# Zivi void fraction from minimum kinetic energy flux

## Statement

A liquid and its vapour flow steadily along a straight channel of constant cross-sectional area $A$. The subscripts $l$ and $v$ mark the two phases, and velocities are measured in the rest frame of the channel. The following quantities are defined at each cross-section.

- The **mass flux** $G$ is the mass flow rate of both phases together, divided by $A$.
- The **quality** $x$ is the share of the mass flow rate that is carried by the vapour.
- The **void fraction** $\alpha$ is the share of the area $A$ that is occupied by the vapour.
- The **phase velocities** $u_v$ and $u_l$ are the axial velocities averaged over the area of the respective phase. Their quotient $S=u_v/u_l$ is the **slip ratio**.
- The **kinetic energy flux** $E$ is the kinetic energy of axial motion that crosses the section per unit time, divided by $A$.

The premises are these.

1. **Separated flow.** The section is divided into a vapour region and a liquid region. There is no entrainment: the vapour stream carries no droplets and the liquid stream no bubbles. The axial velocity is nowhere negative.
2. **Uniform densities.** Each phase has one density over the section, and $\rho_l>\rho_v>0$.
3. **Fixed throughput.** The mass flux $G>0$ and the quality $0<x<1$ are prescribed.
4. **Minimum principle.** Of all void fractions and velocity profiles that satisfy premises 1 to 3, the flow takes those with the smallest $E$. Friction is left out, so no condition is placed on the velocity at the wall or at the interface. No gravitational or surface energy enters the quantity that is minimised.

Premise 4 is a postulate, added to the mass balances in order to determine the void fraction.

**Result.** Under premises 1 to 4 the velocity is uniform within each phase, and the slip ratio is

$$S_Z=\left(\frac{\rho_l}{\rho_v}\right)^{1/3}. \tag{1}$$

The void fraction is the Zivi void fraction,

$$\alpha_Z=\left[1+\frac{1-x}{x}\left(\frac{\rho_v}{\rho_l}\right)^{2/3}\right]^{-1}, \tag{2}$$

and the kinetic energy flux has the value

$$E_Z=\frac{G^3}{2}\left[\frac{x}{\rho_v^{2/3}}+\frac{1-x}{\rho_l^{2/3}}\right]^3. \tag{3}$$

Every other void fraction gives a larger flux. The slip ratio (1) depends on neither $x$ nor $G$. The void fraction (2) is independent of $G$ and of the size and shape of the section.

## Proof

### Step 1. Mass balances

The vapour has the mass flow rate $GxA$ and passes through the area $\alpha A$. The liquid has the mass flow rate $G(1-x)A$ and passes through $(1-\alpha)A$. Both flow rates are positive, so both areas must be positive and $0<\alpha<1$. With uniform densities, each flow rate is the product of density, area and mean velocity. Hence

$$u_v=\frac{Gx}{\rho_v\alpha},\qquad u_l=\frac{G(1-x)}{\rho_l(1-\alpha)}. \tag{4}$$

Dividing the first equation by the second, and then solving for $\alpha$, gives

$$S=\frac{x}{1-x}\,\frac{\rho_l}{\rho_v}\,\frac{1-\alpha}{\alpha},\qquad \alpha=\left[1+S\,\frac{1-x}{x}\,\frac{\rho_v}{\rho_l}\right]^{-1}. \tag{5}$$

As $\alpha$ rises from 0 to 1, $S$ falls monotonically from infinity to zero. Each positive slip ratio therefore corresponds to one void fraction, and each such pair satisfies the mass balances. The two equations (4) leave one of the three unknowns $\alpha$, $u_v$, $u_l$ free, and premise 4 has to fix it.

### Step 2. Uniform profiles give the smallest flux at a given void fraction

Let $w\ge 0$ be the local axial velocity in a phase of density $\rho$. An area element $dA$ passes the mass $\rho w\,dA$ per unit time, and each unit of mass carries the kinetic energy $w^2/2$. Summing over both regions and dividing by $A$,

$$E=\tfrac12\,\alpha\rho_v\langle w^3\rangle_v+\tfrac12\,(1-\alpha)\rho_l\langle w^3\rangle_l, \tag{6}$$

where the brackets denote the average over the area of the phase indicated.

For any two numbers $w$ and $u$, multiplying out the right-hand side confirms the identity

$$w^3=u^3+3u^2(w-u)+(w-u)^2(w+2u). \tag{7}$$

Take $u=\langle w\rangle$, the mean velocity of the phase, and average over its area. The term linear in $w-u$ averages to zero, which leaves

$$\langle w^3\rangle=u^3+\left\langle (w-u)^2(w+2u)\right\rangle .$$

Since $w\ge0$ and $u>0$, the factor $w+2u$ is positive. Thus $\langle w^3\rangle\ge u^3$, and equality requires $w=u$ throughout the phase. Replacing a nonuniform profile by its mean preserves the mass flow rate and lowers $E$. The minimising flow therefore has a uniform velocity in each phase, and (6) becomes

$$E=\tfrac12\,\alpha\rho_vu_v^3+\tfrac12\,(1-\alpha)\rho_lu_l^3=\frac G2\left[x\,u_v^2+(1-x)\,u_l^2\right]. \tag{8}$$

The second form follows from (4). This expression contains the areas of the two regions but not their shapes, so the minimum principle leaves the arrangement of the phases within the section open.

### Step 3. The flux as a function of the void fraction

Inserting the velocities (4) into (8) gives

$$E(\alpha)=\frac{G^3}{2}\left[\frac{x^3}{\rho_v^2\,\alpha^2}+\frac{(1-x)^3}{\rho_l^2\,(1-\alpha)^2}\right].$$

Introduce the abbreviations

$$a=\frac{x}{\rho_v^{2/3}},\qquad b=\frac{1-x}{\rho_l^{2/3}}.$$

By premises 2 and 3 both are positive and stay fixed while $\alpha$ is varied. In terms of them,

$$E(\alpha)=\frac{G^3}{2}\left[\frac{a^3}{\alpha^2}+\frac{b^3}{(1-\alpha)^2}\right]. \tag{9}$$

The first term diverges as $\alpha\to0$, where the vapour is forced through a vanishing area. The second diverges as $\alpha\to1$, where the same happens to the liquid. Between these limits $E$ is continuous, so it attains a minimum inside the interval, and its derivative vanishes there.

### Step 4. Location and uniqueness of the minimum

Differentiating (9) at fixed $G$, $x$ and densities,

$$\frac{dE}{d\alpha}=G^3\left[-\frac{a^3}{\alpha^3}+\frac{b^3}{(1-\alpha)^3}\right]=-\rho_vu_v^3+\rho_lu_l^3, \tag{10}$$

where (4) has been used in the last form. Transferring a share $d\alpha$ of the area from the liquid to the vapour thus lowers the flux carried by the vapour by $\rho_vu_v^3\,d\alpha$ and raises that carried by the liquid by $\rho_lu_l^3\,d\alpha$.

The second derivative is

$$\frac{d^2E}{d\alpha^2}=3G^3\left[\frac{a^3}{\alpha^4}+\frac{b^3}{(1-\alpha)^4}\right]>0 .$$

The first derivative therefore increases strictly and cannot vanish twice. Its single zero is the global minimum. By (10), this zero is where

$$\rho_vu_v^3=\rho_lu_l^3. \tag{11}$$

Dividing by $\rho_vu_l^3$ gives $S^3=\rho_l/\rho_v$, and the positive cube root is the slip ratio (1).

### Step 5. Void fraction and minimum flux

Written with the first form of (10), the same condition reads $a^3/\alpha^3=b^3/(1-\alpha)^3$. All the quantities in it are positive, so taking cube roots gives $a/\alpha=b/(1-\alpha)$. This equation is linear in $\alpha$ once the denominators are cleared, and its solution is

$$\alpha_Z=\frac{a}{a+b},\qquad 1-\alpha_Z=\frac{b}{a+b}. \tag{12}$$

Since $\alpha_Z=1/(1+b/a)$ and

$$\frac ba=\frac{1-x}{x}\left(\frac{\rho_v}{\rho_l}\right)^{2/3},$$

this is the void fraction (2). Substituting (1) into (5) gives the same result: the factor $\rho_v/\rho_l$ from the mass balances combines with $(\rho_v/\rho_l)^{-1/3}$ from the slip ratio to give the exponent $2/3$.

Finally, inserting (12) into (9),

$$E_Z=\frac{G^3}{2}\left[a(a+b)^2+b(a+b)^2\right]=\frac{G^3}{2}(a+b)^3,$$

which is (3). This completes the proof.

## Consequences

### Excess flux away from the minimum

By (12), $a=(a+b)\alpha_Z$ and $b=(a+b)(1-\alpha_Z)$. Dividing (9) by (3) therefore gives

$$\frac{E(\alpha)}{E_Z}=\frac{\alpha_Z^3}{\alpha^2}+\frac{(1-\alpha_Z)^3}{(1-\alpha)^2}.$$

Apply the identity (7) to the first numerator with $w=\alpha_Z$, $u=\alpha$, and to the second with $w=1-\alpha_Z$, $u=1-\alpha$. The leading terms add up to $\alpha+(1-\alpha)=1$, and the linear terms cancel. What remains is

$$\frac{E(\alpha)}{E_Z}=1+(\alpha-\alpha_Z)^2\left[\frac{\alpha_Z+2\alpha}{\alpha^2}+\frac{3-\alpha_Z-2\alpha}{(1-\alpha)^2}\right]. \tag{13}$$

The bracket is positive for $0<\alpha<1$. To second order in $\alpha-\alpha_Z$, the relative excess is $3(\alpha-\alpha_Z)^2/[\alpha_Z(1-\alpha_Z)]$.

### Dependence on quality

From here on write

$$s=\left(\frac{\rho_l}{\rho_v}\right)^{1/3}>1,\qquad k=s^2-1,\qquad u_0=\frac{G}{\rho_l}.$$

The velocity $u_0$ is that of the liquid when it carries the whole mass flux and fills the channel. Multiplying the numerator and denominator of (2) by $s^2x$ gives

$$\alpha_Z=\frac{s^2x}{1+kx},\qquad 1-\alpha_Z=\frac{1-x}{1+kx}. \tag{14}$$

Equations (4), (1) and (3) then become

$$u_l=u_0(1+kx),\qquad u_v=s\,u_0(1+kx),\qquad E_Z=\tfrac12Gu_0^2(1+kx)^3. \tag{15}$$

Both velocities rise linearly with quality. As $x\to0$, the void fraction tends to 0 and $u_l$ to $G/\rho_l$. As $x\to1$, the void fraction tends to 1 and $u_v$ to $s^3u_0=G/\rho_v$. The solution thus joins the single-phase flows at both ends. In between, $d\alpha_Z/dx=s^2/(1+kx)^2$ is positive, and the vapour fills half the section at the quality

$$x_{1/2}=\frac{1}{1+s^2}. \tag{16}$$

### Effect of the slip

The effect of the slip is measured against the flow with the same $G$ and $x$ in which both phases move at one velocity $u_H$. This homogeneous flow is marked by the subscript $H$. Setting $S=1$ in (5), and using (4) and (8), gives

$$\alpha_H=\frac{s^3x}{1+(s^3-1)x},\qquad u_H=u_0\left[1+(s^3-1)x\right],\qquad E_H=\tfrac12Gu_H^2. \tag{17}$$

Subtracting the velocities in (15) and (17),

$$u_v-u_H=u_0(s-1)(1-x),\qquad u_H-u_l=u_0\,s^2(s-1)\,x. \tag{18}$$

Both differences are positive: at the minimum the vapour moves faster than the homogeneous flow and the liquid more slowly. The ratio of the kinetic energy fluxes is

$$\frac{E_Z}{E_H}=\frac{(1+kx)^3}{\left[1+(s^3-1)x\right]^2}. \tag{19}$$

It is less than 1 because the minimum is unique and has $S=s\ne1$.

To compare the void fractions, put $t=x/(1-x)$. Then $\alpha_H=s^3t/(1+s^3t)$ and $\alpha_Z=s^2t/(1+s^2t)$, so that

$$\alpha_H-\alpha_Z=\frac{s^2(s-1)}{s^3+s^2+1/t+s^5t}>0 .$$

By the inequality of the arithmetic and geometric means, $1/t+s^5t\ge2s^{5/2}$, with equality at $t=s^{-5/2}$. The smallest value of the denominator is therefore $s^2(\sqrt s+1)^2$. Using $s-1=(\sqrt s-1)(\sqrt s+1)$, the largest difference and the quality at which it occurs are

$$(\alpha_H-\alpha_Z)_{\max}=\frac{\sqrt s-1}{\sqrt s+1},\qquad x_*=\frac{1}{1+s^{5/2}}. \tag{20}$$

### A uniformly heated channel

Two further premises carry the result from one section to an evaporating channel of length $L$, with axial coordinate $z$.

5. **Heating.** Saturated liquid enters at $z=0$, and the heat rate $Q_c$ is supplied uniformly along the channel. Both phases remain saturated, with constant densities and a constant latent heat $h_{lv}$ per unit mass. The energy balance equates the heat supplied to the latent heat taken up.
6. **Local minimum.** Premises 1 to 4 hold at each section with $0<z\le L$. The channel is horizontal, and the pressure $p$ is uniform over each section.

The heat supplied between the inlet and $z$ is $Q_cz/L$ per unit time. It produces the vapour flow rate $GAx(z)$, so

$$x(z)=x_e\,\frac zL,\qquad x_e=\frac{Q_c}{GAh_{lv}}. \tag{21}$$

Premise 3 requires the exit quality $x_e$ to be less than 1.

Because $x$ is linear in $z$, the average of the void fraction over the length equals its average over the quality. Writing (14) as $\alpha_Z=(s^2/k)\,[1-1/(1+kx)]$ and integrating gives

$$\bar\alpha_Z=\frac1{x_e}\int_0^{x_e}\alpha_Z\,dx=\frac{s^2}{k}\left[1-\frac{\ln(1+kx_e)}{kx_e}\right]. \tag{22}$$

The liquid fills the share $1-\bar\alpha_Z$ of the channel volume. Since $\alpha_H$ has the form of (14) with $s^3$ in place of $s^2$, the homogeneous average $\bar\alpha_H$ follows from (22) on replacing $s^2$ by $s^3$ and $k$ by $s^3-1$.

The momentum crossing a section per unit time and area is the sum of the mass fluxes of the phases, each multiplied by its velocity:

$$M=G\left[x\,u_v+(1-x)\,u_l\right].$$

With (15) this is $M_Z=Gu_0(1+kx)\,[1+(s-1)x]$, and with (17) it is $M_H=Gu_H$. Both equal $Gu_0$ at the inlet. If $F_w$ denotes any retarding force exerted by the wall, the momentum balance of the whole channel is

$$p(0)-p(L)=M(L)-M(0)+\frac{F_w}{A}.$$

The part $\Delta p=M(L)-M(0)$ is defined as the **acceleration pressure drop**. Multiplying out $M_Z$ and using $k+s-1=(s-1)(s+2)$ gives

$$\Delta p_Z=\frac{G^2}{\rho_l}(s-1)\,x_e\,(s+2+kx_e),\qquad \Delta p_H=\frac{G^2}{\rho_l}(s^3-1)\,x_e. \tag{23}$$

Their difference is

$$\Delta p_H-\Delta p_Z=\frac{G^2}{\rho_l}(s-1)\,k\,x_e(1-x_e),$$

which is positive for $0<x_e<1$. The slip therefore lowers the acceleration pressure drop as well as the kinetic energy flux.

## Illustration: water at 1 atm in silicon microchannels

A square silicon die of side $L$ = 10 mm contains 40 parallel horizontal channels of length $L$. Each has a square section of side $D$ = 200 µm, so that $A=D^2$. The die dissipates 50 W/cm² over its face, or 50 W in all. This heat is taken to pass entirely into the fluid, shared equally among the channels and uniformly along them, which gives $Q_c$ = 1.25 W. Saturated liquid enters each channel with the mass flux $G$ = 200 kg/(m² s).

Saturated water at 1 atm is represented by a model fluid with the assumed round values $\rho_l$ = 960 kg/m³, $\rho_v$ = 0.6 kg/m³ and $h_{lv}$ = 2250 kJ/kg. The results below are those of this model under premises 1 to 6.

**Slip and quality.** The density ratio is 1600, and (1) gives the slip ratio $s$ = 11.7. The liquid enters at $u_0$ = 0.208 m/s. By (21) the exit quality is $x_e$ = 0.0694, which satisfies premise 3.

**Development along the channel.** Equations (21), (14), (17) and (15) give the following values. The last row is the exit.

| $z$ (mm) | $x$ | $\alpha_Z$ | $\alpha_H$ | $u_l$ (m/s) | $u_v$ (m/s) |
|---|---|---|---|---|---|
| 0.5 | 0.00347 | 0.323 | 0.848 | 0.307 | 3.59 |
| 2 | 0.0139 | 0.658 | 0.958 | 0.601 | 7.03 |
| 5 | 0.0347 | 0.831 | 0.983 | 1.19 | 13.9 |
| 10 | 0.0694 | 0.911 | 0.992 | 2.17 | 25.4 |

By (16) the vapour fills half the section at the quality 0.00726, which is reached 1.05 mm from the inlet. By (20) the largest difference between the two void fractions is 0.548, at $z$ = 0.307 mm.

The comparison of the void fractions (14) and (17), which led to (20), is plotted along the channel on a logarithmic $z$ axis, for $\rho_l/\rho_v$ = 1600 and $x_e$ = 0.0694. With the slip $s$ = 11.7 the vapour needs less area to carry the same mass flow, so $\alpha_Z$ lies below $\alpha_H$ at every section and reaches 1/2 farther downstream. The difference peaks at $x_*$ and falls to 0.081 at the exit, where the vapour fills most of the section in both flows.

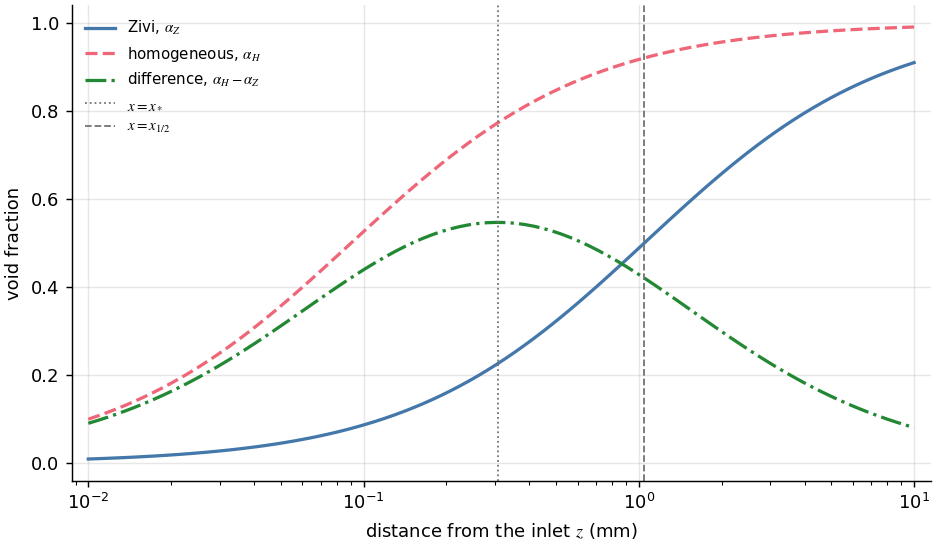

**The minimum at the exit.** The minimum flux is $E_Z$ = 4.93 kW/m². According to (13), trial void fractions of 0.85 and 0.95, one on each side of $\alpha_Z$, raise it by 7.73 % and 12.1 %. The homogeneous flow would leave at $u_H$ = 23.3 m/s. By (18), the slip speeds the vapour up by 2.07 m/s and slows the liquid by 21.2 m/s, and by (19) the resulting flux ratio $E_Z/E_H$ is 0.0904. The kinetic energy gained between inlet and exit, which premise 5 omits from the energy balance, is $A\,(E_Z-\tfrac12Gu_0^2)$ per unit time, or 0.0157 % of $Q_c$.

**Liquid at the exit.** Assume that the liquid lines the four walls as a film of uniform thickness $\delta$ around a square vapour core. Then $(D-2\delta)^2=\alpha D^2$, so that

$$\delta=\frac D2\left(1-\sqrt\alpha\right).$$

The Zivi void fraction gives $\delta$ = 4.56 µm, and the homogeneous void fraction gives 0.416 µm.

**The channel as a whole.** By (22) the liquid fills 24.3 % of the channel volume, against 4.19 % without slip. By (23) the acceleration pressure drop is 0.716 kPa, against 4.63 kPa without slip.